# Consumption time of an Al pad under an Au bond, inferred from sections

## Problem

An Au bond sits on an Al pad of thickness $h=$ 3 µm. The readings below were made for this exercise and rounded as data are. Each row is a separate bond, annealed at constant $T$ for time $t$ and then sectioned; $x$ is the intermetallic thickness.

| $T$ (K) | $t$ (s) | $x$ (µm) |
|---|---|---|
| 423 | 3.6 × 10⁵ | 4.68 |
| 448 | 1.8 × 10⁵ | 5.91 |
| 473 | 7.2 × 10⁴ | 6.65 |
| 498 | 3.6 × 10⁴ | 7.55 |

A further bond has intermetallic thickness $x_m=$ 6.32 µm and remaining Al thickness $h_r=$ 1.20 µm.

Standard errors: 2 % for every intermetallic thickness, 0.05 µm for $h_r$. All errors are independent; $h$, $t$ and $T$ are taken as exact.

**Find** the growth parameters, the intermetallic thickness made per unit thickness of Al, and the time $\tau$ to consume the pad at $T_*=$ 398 K, with errors.

## Model

Premises:

- Plane layer, zero initial thickness, Au in excess.
- Growth rate inversely proportional to thickness while Al remains:

$$\frac{dx}{dt}=\frac{K}{x},\qquad K=k_0\,e^{-Q/(k_BT)} .$$

- Al thickness $h$ makes intermetallic thickness $\beta h$, with $\beta$ independent of $T$.
- The same $k_0$ and $Q$ hold from $T_*$ to the highest anneal temperature.

Integrate from $0$ to $x$: $x^2=2Kt$. The pad is consumed when $x=\beta h$:

$$\boxed{\tau=\frac{(\beta h)^2}{2k_0}\,e^{Q/(k_BT_*)}}$$

## Inference

**Yield of intermetallic.** The further bond has lost Al thickness $h-h_r$, so

$$\beta=\frac{x_m}{h-h_r}.$$

Result: $\beta=$ 3.51, $\beta h=$ 10.5 µm. Every $x$ in the table is below $\beta h$, so Al remains in each section and the growth law applies.

**Growth parameters.** Let $K_0=1$ µm²/s and define

$$u_i=\frac{1}{k_BT_i},\qquad y_i=\ln\frac{x_i^2}{2t_iK_0},\qquad a=\ln\frac{k_0}{K_0}.$$

The model is the line $y_i=a-Qu_i$. Equal relative errors $r$ in $x_i$ give, to first order, equal errors $s=2r$ in $y_i$. The least-squares weights are therefore equal.

Minimise $\sum_i(y_i-a+Qu_i)^2$. With means $\bar u,\bar y$ over $N=4$ sections and $S=\sum_i(u_i-\bar u)^2$,

$$Q=-\frac1S\sum_i(u_i-\bar u)\,y_i,\qquad a=\bar y+Q\bar u .$$

Results:

- $Q=$ 0.794 eV
- $k_0=$ 8.59 × 10⁻⁸ m²/s

Scatter check: the sum of squared residuals divided by $s^2$ is 1.57. Its expected value under the model is $N-2=2$, so the scatter does not exceed its expected size.

Do the four sections follow a single Arrhenius line, and how far must it be extended to reach $T_*$? The plot shows $x_i^2/(2t_i)$ from the table and the fitted $K$, with $Q=$ 0.794 eV and $k_0=$ 8.59 × 10⁻⁸ m²/s, against $1/(k_BT)$. The points lie close to the line, while $T_*=$ 398 K lies beyond the coldest anneal at 423 K, so $K$ there is an extrapolation.

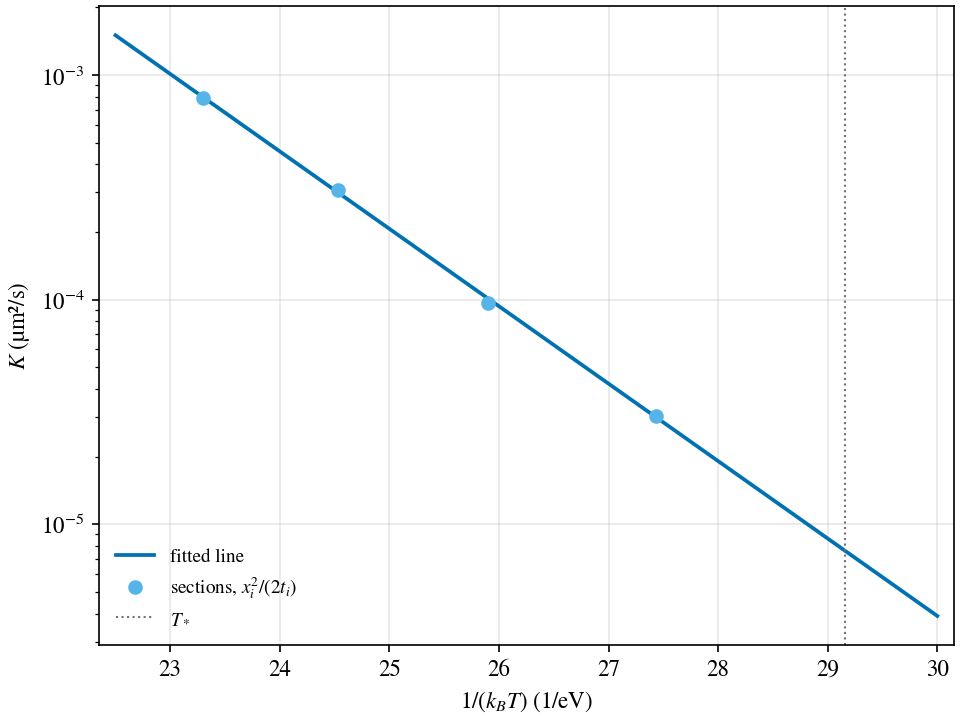

## Errors of the parameters

$Q$ is linear in the $y_i$, hence

$$\operatorname{var}Q=\frac{s^2}{S^2}\sum_i(u_i-\bar u)^2=\frac{s^2}{S}.$$

The mean $\bar y$ is uncorrelated with $Q$:

$$\operatorname{cov}(\bar y,Q)=-\frac{s^2}{NS}\sum_i(u_i-\bar u)=0 .$$

Insert $a=\bar y+Q\bar u$:

$$\operatorname{var}a=s^2\left(\frac1N+\frac{\bar u^2}{S}\right),\qquad \operatorname{cov}(a,Q)=\frac{s^2\bar u}{S}.$$

Standard errors: 0.013 eV in $Q$ and 0.33 in $\ln(k_0/K_0)$. The covariance is positive: an overestimate of $Q$ tends to accompany an overestimate of $k_0$.

## Error of the consumption time

At $T_*$, with $u_*=1/(k_BT_*)$ and $K_*=K(T_*)$,

$$\ln\frac{K_*}{K_0}=a-Qu_*=\bar y-Q(u_*-\bar u),$$

$$\operatorname{var}\ln\frac{K_*}{K_0}=s^2\left[\frac1N+\frac{(u_*-\bar u)^2}{S}\right].$$

For the yield, $\partial\ln\beta/\partial\ln x_m=1$ and $\partial\ln\beta/\partial h_r=1/(h-h_r)$. To first order,

$$\operatorname{var}\ln\beta=r^2+\left(\frac{\sigma_r}{h-h_r}\right)^2,$$

where $\sigma_r$ is the standard error of $h_r$. Since $\tau=(\beta h)^2/(2K_*)$, relative changes obey $\delta\tau/\tau=2\,\delta\beta/\beta-\delta K_*/K_*$. The further bond is independent of the table, so the variance of $\ln\tau$ (with $\tau$ in any fixed unit) is

$$\boxed{\operatorname{var}\ln\tau=4\operatorname{var}\ln\beta+\operatorname{var}\ln\frac{K_*}{K_0}}$$

| Contribution to $\ln\tau$ | Standard error |
|---|---|
| $2\ln\beta$ | 0.068 |
| $\ln(K_*/K_0)$ | 0.054 |
| Total | 0.087 |

Dropping $\operatorname{cov}(a,Q)$ would give 0.50 for $\ln(K_*/K_0)$ instead of 0.054. The covariance must be carried along with the two parameter errors.

## Answer

At 398 K the model gives $\tau=$ 7.28 × 10⁶ s, or 84.3 days of 86400 s each. One standard error in $\ln\tau$ spans 77.2 to 92.0 days.

The yield $\beta$ contributes more variance than the growth fit. Halving both errors in the further bond, $r$ for $x_m$ and $\sigma_r$ for $h_r$, would reduce the total standard error of $\ln\tau$ from 0.087 to 0.064.